Student: Hildebrand's equation of state is P + dΦ/dV = TαK_T. It contains no Grüneisen parameter, so where can it go wrong?

Lecturer: In a dropped term. Thermodynamics gives P = TαK_T − (∂U/∂V)_T, with α the volume expansion coefficient and K_T the isothermal bulk modulus. Put U = Φ(V) + U_vib, where Φ is the static-lattice energy and U_vib includes the zero-point energy. Then

P + dΦ/dV = TαK_T − (∂U_vib/∂V)_T.

Hildebrand drops the last term by letting U_vib depend on T alone.

Student: At high temperature U_vib is 3nRT. There is no V in that.

Lecturer: Go one order further. Take the Debye model with a temperature-independent θ(V) and γ = −d ln θ/d ln V. Energies and V are per mole of formula units, with n atoms in each unit:

U_vib = 9nRθ/8 + 3nRT D(θ/T), D(x) = (3/x³) ∫₀ˣ t³/(eᵗ − 1) dt.

The integrand is t² − t³/2 + t⁴/12 + …, so D = 1 − 3x/8 + x²/20 + …. The zero-point energy cancels the linear term:

U_vib = 3nRT [1 + θ²/(20T²)].

This depends on V through θ.

Student: And the pressure?

Lecturer: The vibrational free energy has the form T g(θ/T), so U_vib = θg′ and the vibrational pressure is −g′ dθ/dV = γU_vib/V. Hence, to this order,

P = −dΦ/dV + AT + B/T, A = 3nRγ/V, B = Aθ²/20.

At fixed V the slope is αK_T = A − B/T². Hildebrand's pressure TαK_T − dΦ/dV therefore falls short of P by

Δ = 2B/T = 3nRγθ²/(10TV).

Student: Fine, but I can't see Φ, γ or θ.

Lecturer: Infer them. These pressures for KBr at fixed volume are made for the exercise, as a sampled quantum lattice calculation might yield them, and rounded to 0.1 MPa. Negative means tension.

T₁ = 200 K: P₁ = −168.6 MPa
T₂ = 300 K: P₂ = 0.2 MPa
T₃ = 400 K: P₃ = 171.0 MPa

The errors are independent, with standard deviation σ = 0.2 MPa, rounding included. The cell edge is a = 6.6 Å (300 K, listed by Wikipedia), taken as error-free. Rock salt has four formula units per cell, so V = N_A a³/4, and n = 2.

Student: Three unknowns, three readings. I'd fit a straight line and call the rest noise.

Lecturer: The rest is what you want. With step τ = T₂ − T₁ = T₃ − T₂, form

S = P₁ − 2P₂ + P₃,
Q = T₁P₁ − 2T₂P₂ + T₃P₃.

In S the constant and AT cancel, leaving S = 2τ²B/(T₁T₂T₃). Since TP = −T dΦ/dV + AT² + B, Q = 2τ²A. Solving for the constant gives

dΦ/dV = [T₁(T₂ + T₃)P₁ − 4T₂²P₂ + T₃(T₁ + T₂)P₃]/(2τ²).

Student: I get S = 2.0 MPa and A = 1.73 MPa/K. So γ = AV/(3nR) = 1.50, θ = √(20B/A) = 167 K and dΦ/dV = 526 MPa. At T₂, Δ = T₁T₃S/τ² = 16.0 MPa. But S is tiny. Why trust it?

Lecturer: Carry the errors through. For a linear combination ΣcᵢPᵢ, the standard error is σ√(Σcᵢ²). So

σ_Δ = √6 σT₁T₃/τ² = 3.9 MPa,
σ_A = σ√(T₁² + 4T₂² + T₃²)/(2τ²), hence σ_γ = γσ_A/A = 0.0065.

The same rule gives 4.3 MPa for dΦ/dV. For θ, S and Q share readings, so differentiate ln θ = ½ ln S − ½ ln Q + constant before squaring:

σ_θ = (θσ/2) √[Σcᵢ²(1/S − Tᵢ/Q)²], c = (1, −2, 1).

To first order that is 20 K. The relative error of θ exceeds that of γ because S is a small difference.

Student: Perhaps your truncated series made Δ.

Lecturer: Test it. Use the inferred A and θ in the full Debye integral, and feed those pressures through the formula for Δ. The result moves by −0.41 MPa, less than σ_Δ in size.

Student: Then I'll hide the zero-point energy in Φ and rescue Hildebrand.

Lecturer: That adds −(9/8)nRγθ/V = −(3/8)Aθ to dΦ/dV. The shortfall becomes Δ − (3/8)Aθ = −92.0 MPa: opposite in sign and larger in size.

Student: So with the static Φ, at 300 K?

Lecturer: Hildebrand returns −15.8 MPa where the reading is 0.2 MPa. The missing pressure is Δ = 16.0 ± 3.9 MPa.

The plot below compares the two pressures at the fixed volume, a = 6.6 Å, after subtracting −dΦ/dV + AT with the inferred dΦ/dV and A. The readings lie on B/T by construction, since three readings fix three unknowns, while Hildebrand's equation gives −B/T. The gap between the curves is Δ, which shrinks as T rises.

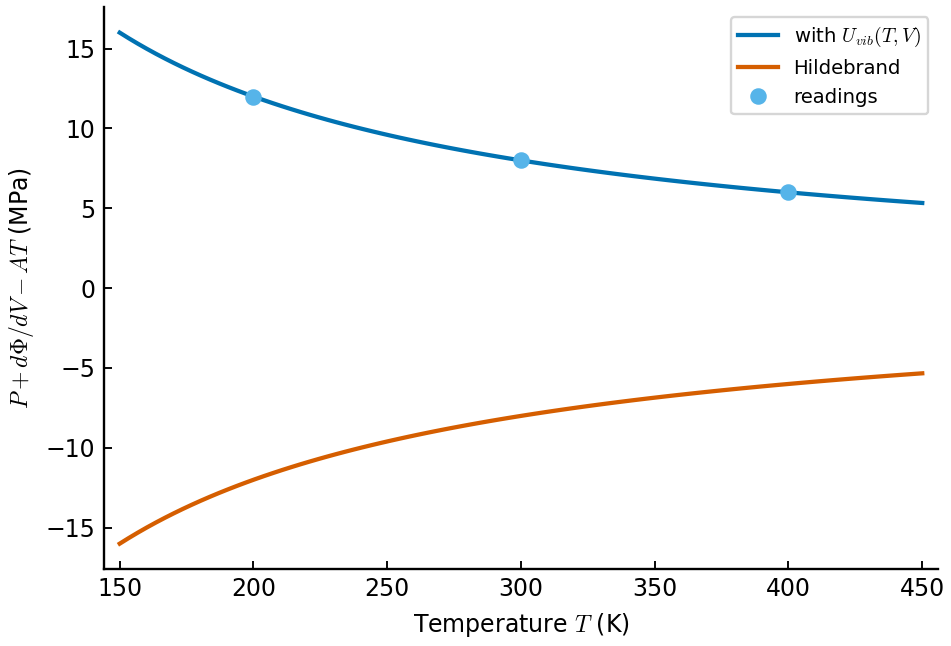

